# Turnover statistics of a trappable acid when the sites are not abundant

## Where the assumption enters

**Student:** I have the turnover statistics for a chemically amplified resist in which carbocation trapping destroys the acid. The lifetime count has mean $1/q$ and variance $(1-q)/q^2$, and the mean after a bake of length $t$ is $(1-e^{-qrt})/q$. All of it is derived for abundant sites. But every turnover removes a protected site, and the bake is there to remove them. How can I assume that they stay abundant?

**Lecturer:** We will find the step that uses the assumption and redo that step without it. Here are the premises we keep. Exposure creates acid at density $H_0$ before the bake, among protected sites of density $M_0$. The temperature is constant. A live acid cleaves sites at random times, with rate $r$ when the site density is $M_0$; every attempt counted in $r$ is a cleavage. Each cleavage releases a carbocation. With probability $q$, where $0<q<1$, the cation is trapped and the acid is lost. With probability $s=1-q$ it gives back a proton. These outcomes are independent of one another and of the times of the cleavages. There is no quencher and no other loss of acid.

**Student:** Does the cleavage that loses the proton count as a turnover?

**Lecturer:** It does, since its site has been deprotected. Draw the outcomes for one acid in advance, and let $G$ be the position of the first trapping in that list. To have $G=j$ takes $j-1$ regenerations followed by one trapping, so

$$P(G=j)=q\,s^{j-1},\qquad j=1,2,\dots$$

Write angle brackets for averages. Differentiating the geometric series once and twice gives $\langle G\rangle=q/(1-s)^2$ and $\langle G(G-1)\rangle=2qs/(1-s)^3$. Hence

$$\langle G\rangle=\frac1q,\qquad \operatorname{Var}G=\frac{1-q}{q^2}. \tag{1}$$

**Student:** You did not mention the sites. Is (1) free of the assumption after all?

**Lecturer:** The distribution of $G$ is. But $G$ is the number of cleavages the acid is allowed before it is lost, and it must also find that many sites in the time available. Let $K(t)$ be the number of cleavages made by time $t$ by an acid that is immune to trapping, in the same surroundings. The real acid follows that history up to and including cleavage number $G$, so its turnover count is

$$N(t)=\min\bigl(G,K(t)\bigr).$$

Take $K$ to be independent of $G$. At fixed $K$, the probability that $N\ge j$ is $s^{j-1}$ for $j\le K$ and zero beyond. Since $N$ is a sum of $N$ ones and $N^2$ is the sum of the first $N$ odd numbers, the moments at fixed $K$ are

$$\langle N\rangle_K=\sum_{j=1}^{K}s^{j-1}=\frac{1-s^K}{q},$$

$$\langle N^2\rangle_K=\sum_{j=1}^{K}(2j-1)s^{j-1}=\frac{(2-q)(1-s^K)}{q^2}-\frac{2Ks^K}{q}.$$

The acid is still alive if its first $K$ outcomes are all regenerations, which has probability $s^K$. Its survival probability is therefore $h=\langle s^K\rangle$. Averaging over $K$ gives

$$\langle N\rangle=\frac{1-h}{q},\qquad q^2\operatorname{Var}N=(1-h)(s+h)-2q\langle Ks^K\rangle. \tag{2}$$

**Student:** I still see no abundance.

**Lecturer:** It enters now, in the distribution of $K$. If the cleavage rate is a prescribed function of time, $K$ is a Poisson variable whose mean $\Lambda$ is the time integral of that rate. Summing with the weights $e^{-\Lambda}\Lambda^K/K!$ gives $h=e^{-q\Lambda}$ and $\langle Ks^K\rangle=s\Lambda h$. Substitute $q\Lambda=-\ln h$ in (2):

$$q^2\operatorname{Var}N=s+qh-h^2+2sh\ln h. \tag{3}$$

Abundant sites means that the rate stays at $r$, so that $\Lambda=rt$. With the scaled time $\tau=qrt$, and a subscript zero for this case,

$$h_0=e^{-\tau},\qquad \langle N\rangle_0=\frac{1-e^{-\tau}}{q}. \tag{4}$$

The assumption has done two jobs. It has fixed the pace of the reaction, and it has let $K$ grow without bound, so that $N$ tends to $G$ and (1) becomes the lifetime result.

## The first correction

**Student:** Then drop it. I want the rate to fall as the sites disappear.

**Lecturer:** Let the rate be proportional to the remaining site density $M$, so that it equals $rm$ with $m=M/M_0$. Take a well-mixed volume containing so many acids that $m(t)$ is deterministic and the history of any one acid has no effect on it. Call this the shared pool. Then $K$ is still a Poisson variable, now with

$$\Lambda=r\int_0^t m\,dt',$$

so (2) and (3) stand, and it remains to find $h$. Each cleavage uses one site, which means $M_0-M=H_0\langle N\rangle$. With (2) this becomes

$$m=1-\varepsilon(1-h),\qquad \varepsilon=\frac{H_0}{qM_0}. \tag{5}$$

**Student:** I would have taken $H_0/M_0$ as the small parameter. If there are far more sites than acids, why are the sites not abundant?

**Lecturer:** That ratio charges each acid for one site, whereas each acid is allowed $1/q$ of them on average. The demand per unit volume is $H_0/q$ and the supply is $M_0$, and $\varepsilon$ is their ratio. With small $q$ it can exceed one even when $H_0/M_0$ is small. The abundant-site result is the limit $\varepsilon\to0$.

Now differentiate $h=e^{-q\Lambda}$ and use (5):

$$\frac{dh}{d\tau}=-mh=-h\,(1-\varepsilon+\varepsilon h),\qquad h(0)=1. \tag{6}$$

Divide by $h$ to get $d\ln h/d\tau=-1+\varepsilon(1-h)$. The last term already carries a factor $\varepsilon$, so to first order we may put $h=e^{-\tau}$ in it. Integration gives

$$\ln h=-\tau+\varepsilon\,(\tau-1+e^{-\tau})+O(\varepsilon^2).$$

Exponentiate, keep the first order, and insert the result in (2):

$$\langle N\rangle=\langle N\rangle_0-\frac{\varepsilon}{q}f(\tau)+O(\varepsilon^2),\qquad f(\tau)=e^{-\tau}(\tau-1+e^{-\tau}). \tag{7}$$

That is the first correction. It lowers the mean, because $e^{-\tau}>1-\tau$ makes $f$ positive for $\tau>0$.

**Student:** So more acid survives, and yet less chemistry gets done?

**Lecturer:** Yes, because an acid can be lost at a cleavage and at no other moment. Fewer cleavages mean fewer trappings, and (2) ties the two together. The derivative $f'=e^{-\tau}(2-\tau-2e^{-\tau})$ vanishes at $\tau=$ 1.59, where $f$ has its maximum of 0.162. At large $\tau$ the function decays as $\tau e^{-\tau}$.

## The long bake

**Student:** Then a long bake wipes out the correction, and I don't believe that. A longer bake uses more sites. Put $\varepsilon=2$ in (7) and let $\tau$ grow: you get $1/q$ turnovers per acid, which is twice as many cleavages as there are sites.

**Lecturer:** Equation (7) is an expansion in $\varepsilon$ at fixed $\tau$. The term we found in $\ln h$ grows as $\varepsilon\tau$, so linearising its exponential in a long bake requires $\varepsilon\tau\ll1$. To go beyond that, solve (6) in full. For $u=1/h$ it is linear,

$$\frac{du}{d\tau}=(1-\varepsilon)u+\varepsilon,\qquad u(0)=1,$$

and its solution gives

$$h=\frac{1-\varepsilon}{e^{(1-\varepsilon)\tau}-\varepsilon}\quad(\varepsilon\ne1),\qquad h=\frac{1}{1+\tau}\quad(\varepsilon=1). \tag{8}$$

The derivative of (8) with respect to $\varepsilon$ at $\varepsilon=0$ is $f(\tau)$, so (7) is recovered.

For $\varepsilon<1$ and $(1-\varepsilon)\tau\gg1$, equation (8) reduces to

$$h\simeq(1-\varepsilon)\,e^{-\tau}\,e^{\varepsilon\tau}.$$

The last acids work in a film that retains a fraction $1-\varepsilon$ of its sites, and their decay rate is lower by that factor. The first-order formula replaces $e^{\varepsilon\tau}$ by $1+\varepsilon\tau$, and that is what it misses in a long bake.

**Student:** And my case with too few sites?

**Lecturer:** For $\varepsilon>1$ the exponential in (8) dies away and $h$ tends to $1-1/\varepsilon$. By (5), $m$ tends to zero. The sites run out while acid remains, and the mean tends to $1/(q\varepsilon)=M_0/H_0$, which is the number of sites per acid. Your objection is met.

For $\varepsilon\le1$, however, $h$ tends to zero. Then $\Lambda=-(\ln h)/q$ grows without bound, $K$ does too, and $N$ tends to $G$. In the shared pool the whole geometric lifetime distribution survives depletion for every $\varepsilon\le1$. It is reached later.

## The size of the correction

**Student:** How much later? Give me numbers for a KrF resist with a long bake.

**Lecturer:** Take a model KrF resist with these assumed parameters: $q=$ 0.02, $r=$ 10 s⁻¹, $M_0=$ 2 nm⁻³ and $H_0=$ 0.02 nm⁻³. The numbers that follow belong to this model. Bake it for 60 s. Then $\tau=$ 12, well above one, and $\varepsilon=$ 0.500. The lifetime values (1) are a mean of 50 and a variance of 2450.

Measure the correction by the fractional shortfall $D$ of the mean, and call its first-order value $D_1$:

$$D=1-\frac{\langle N\rangle}{\langle N\rangle_0}=\frac{h-e^{-\tau}}{1-e^{-\tau}},\qquad D_1=\frac{\varepsilon f(\tau)}{1-e^{-\tau}}. \tag{9}$$

In the table I vary $\varepsilon$ by changing $H_0$ at fixed $\tau$. The middle row is our model. The last three columns use (8) in (9), (2) and (3).

| $\varepsilon$ | $D_1$ | $D$ | $\langle N\rangle$ | $\operatorname{Var}N$ |
|---|---|---|---|---|
| 0.01 | 6.76 × 10⁻⁷ | 7.14 × 10⁻⁷ | 50.00 | 2450 |
| 0.1 | 6.76 × 10⁻⁶ | 1.22 × 10⁻⁵ | 50.00 | 2449 |
| 0.5 | 3.38 × 10⁻⁵ | 0.00123 | 49.94 | 2409 |
| 1 | 6.76 × 10⁻⁵ | 0.0769 | 46.15 | 1472 |
| 2 | 1.35 × 10⁻⁴ | 0.500 | 25.00 | 151.8 |

In the first row $\varepsilon\tau=$ 0.12, and $D_1$ is within a tenth of $D$. In our model $\varepsilon\tau=$ 6.0, and the full shortfall is 36.5 times the first-order estimate. So (8) is the formula to use there. It gives a shortfall of 0.123 %.

**Student:** That looks too small. By (5) the fraction of sites left is 0.501. You have about halved the rate, and the mean has moved by less than one percent?

**Lecturer:** Depletion slows cleavage and trapping by the same factor $m$, so it leaves the allowance $G$ of each acid untouched. The shortfall comes from the acids that have not used up their allowance when the bake ends. Their fraction has changed a great deal, from 6.14 × 10⁻⁶ with abundant sites to 0.00124, a factor of 202. But the mean is proportional to $1-h$, and both fractions are below one percent.

To see how much later the limit is reached, solve (8) for the time:

$$t=\frac{1}{(1-\varepsilon)qr}\,\ln\!\left(\varepsilon+\frac{1-\varepsilon}{h}\right).$$

Bringing the survival down to the value that abundant sites give in 60 s takes 113 s.

**Student:** The unfinished acids are the ones with large $G$. Shouldn't the variance suffer more than the mean?

**Lecturer:** It does. Divide (3) by its lifetime value $s$. For small $h$ the leading relative departure is $2h\ln h$, whereas that of the mean is $-h$. In our model $2|\ln h|=$ 13.4. At the end of the bake the variance is 2450 with abundant sites and 2409 with depletion. That is a drop of 1.64 %, or 13.3 times the relative drop of the mean.

## An acid confined to its own sites

**Student:** I have another objection. Your shared pool lets a long-lived acid use the sites that short-lived acids left behind. Suppose it cannot reach them.

**Lecturer:** Then we drop abundance in a second way. Give each acid a closed cell containing its share of the sites,

$$n=\frac{M_0}{H_0}=\frac{1}{q\varepsilon},$$

taken to be an integer. Keep the same rate law, so that after $j$ cleavages the rate is $r(1-j/n)$. The rate now depends on the acid's own history, so $K$ is no longer a Poisson variable and (3) does not apply. Equation (2) does, since $K$ is still independent of $G$.

For an acid immune to trapping, this rate law describes $n$ sites that are each cleaved independently at rate $r/n$. Thus $K$ is binomial, with $n$ trials and success probability

$$p=1-e^{-rt/n}=1-e^{-\varepsilon\tau}.$$

The binomial theorem gives $\langle s^K\rangle=(1-p+ps)^n$, and applying $s\,\partial/\partial s$ at fixed $p$ gives the other average we need:

$$h=(1-qp)^n,\qquad \langle Ks^K\rangle=nps\,(1-qp)^{n-1}. \tag{10}$$

**Student:** Is the first correction the same as before?

**Lecturer:** No. Use $p=\varepsilon\tau-\varepsilon^2\tau^2/2+\dots$ and $\ln(1-qp)=-qp-q^2p^2/2-\dots$, and multiply by $n=1/(q\varepsilon)$. The result is $\ln h=-\tau+s\varepsilon\tau^2/2+O(\varepsilon^2)$, so

$$\langle N\rangle=\langle N\rangle_0-\frac{\varepsilon}{q}\,\frac{s\,\tau^2e^{-\tau}}{2}+O(\varepsilon^2). \tag{11}$$

It has the same sign as the correction in (7), and it too decays at large $\tau$. For our model it predicts a shortfall of 0.0217 %.

**Student:** Then confinement makes little difference, and the geometric law comes back at the end.

**Lecturer:** It does not come back. Let $t\to\infty$ in (10) before expanding. Then $p\to1$ and $K=n$, so the final count is $\min(G,n)$. The geometric distribution is cut off at $n$, and the probability of its tail is moved to that value. The mean falls short of $1/q$ by the fraction

$$h=s^n=\exp\!\left(-\frac{|\ln(1-q)|}{q\,\varepsilon}\right). \tag{12}$$

This is the probability that $G>n$. As $\varepsilon\to0$ it vanishes faster than any power of $\varepsilon$, so no order of the expansion contains it. It is nevertheless the whole correction for a completed bake.

In our model $n=$ 100. At the end of the 60 s bake, (10) and (2) give a mean of 43.3 and a variance of 1083. The mean is short by 13.3 %, and the variance is less than half of the abundant-site value. Baking longer recovers little, since the limit (12) is 13.3 %.

The fractional shortfall $D$ of the mean is plotted against $\varepsilon$ for the shared pool and for confined acids, at fixed $q=$ 0.02 and $\tau=$ 12, with $n$ treated as continuous. Both shortfalls rise far above their first-order estimates once $\varepsilon\tau$ is well above one. The confined acids fall shorter throughout, but the shared pool closes much of the gap as $\varepsilon$ passes one and its sites run out too.

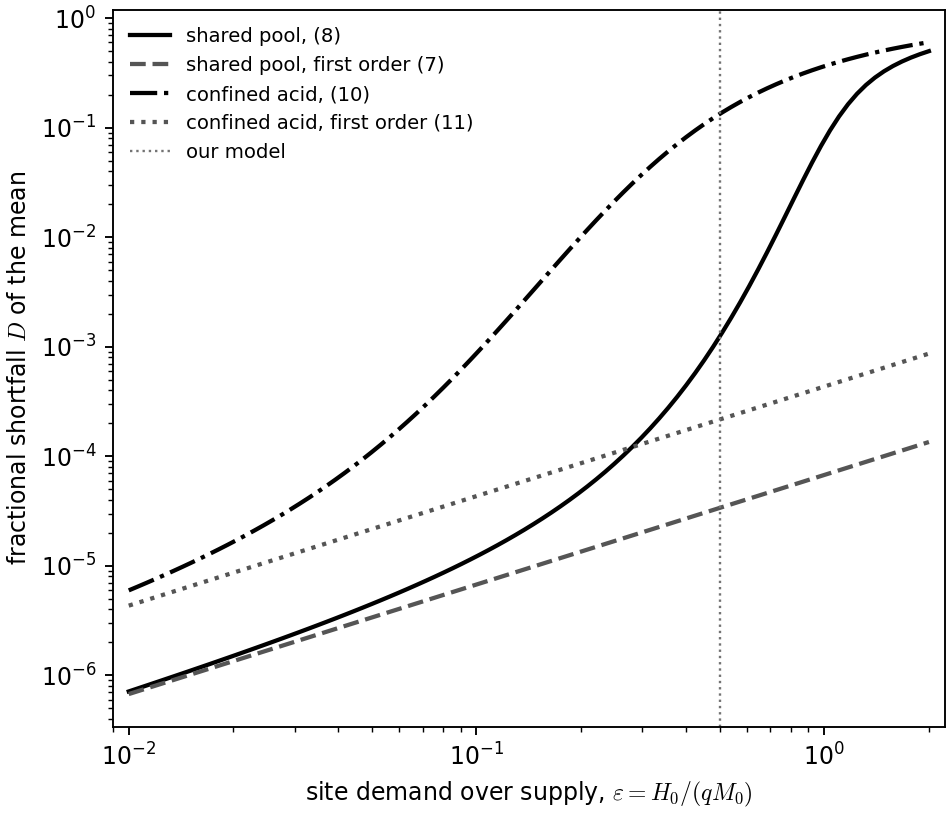

## How many acids must share

**Student:** Now you have two shortfalls that differ by a factor of 108, for the same $q$, $\tau$ and $\varepsilon$. What decides between them?

**Lecturer:** A further parameter does: the number $A$ of acids that share their sites. Take a closed, well-mixed cell with $A$ acids and $An$ sites, and bake until either the acids or the sites are gone. Number the cleavages in the order in which they occur, whichever acid makes them, and draw all $An$ outcomes in advance. The number $X$ of trappings in that list is binomial, with $An$ trials and probability $q$. If $X<A$, every site is cleaved and $A-X$ acids survive. Otherwise none survives. The mean surviving fraction is

$$h_A=\frac1A\sum_{x=0}^{A-1}(A-x)\binom{An}{x}q^x s^{An-x}. \tag{13}$$

Whether a given cleavage takes place depends on the earlier outcomes and not on its own. The expected number of trappings is therefore $q$ times the expected number of cleavages. The former is $A(1-h_A)$, so the mean count per acid is $(1-h_A)/q$, and $h_A$ is again the fractional shortfall.

For $A=1$, equation (13) is (12). In our model the shortfall of the completed bake falls from 13.3 % for one acid to 5.35 % for two and 0.0764 % for ten.

**Student:** Does it go to zero for large $A$, as the shared pool says it should?

**Lecturer:** For $\varepsilon<1$ it does. The variable $X$ has mean $A/\varepsilon$ and variance $sA/\varepsilon$. For any acid to survive, $X$ must fall more than $A(1-\varepsilon)/\varepsilon$ below its mean. Chebyshev's inequality then gives

$$h_A\le P(X<A)\le\frac{s\,\varepsilon}{A(1-\varepsilon)^2},$$

which tends to zero as $A$ grows.

**Student:** So $qrt\gg1$ is not enough to make the mean $1/q$. What do I require in its place?

**Lecturer:** Require $h\ll1$, since $h$ is the fraction by which the mean falls short of $1/q$ in each of these models. In the shared pool with $\varepsilon<1$, equation (5) gives $m\ge1-\varepsilon$, so (6) gives $h\le e^{-(1-\varepsilon)\tau}$. There it is sufficient that $(1-\varepsilon)qrt\gg1$. For isolated acids, (10) gives $h\le e^{-nqp}=\exp[-(1-e^{-\varepsilon\tau})/\varepsilon]$, which is small when $qrt\gg1$ and $\varepsilon\ll1$ hold together. Our model has $(1-\varepsilon)qrt=$ 6.0 and $\varepsilon=$ 0.5. Its long-bake mean is lowered by 0.123 % if the acids share a large pool, and by 13.3 % if each is confined to its own 100 sites.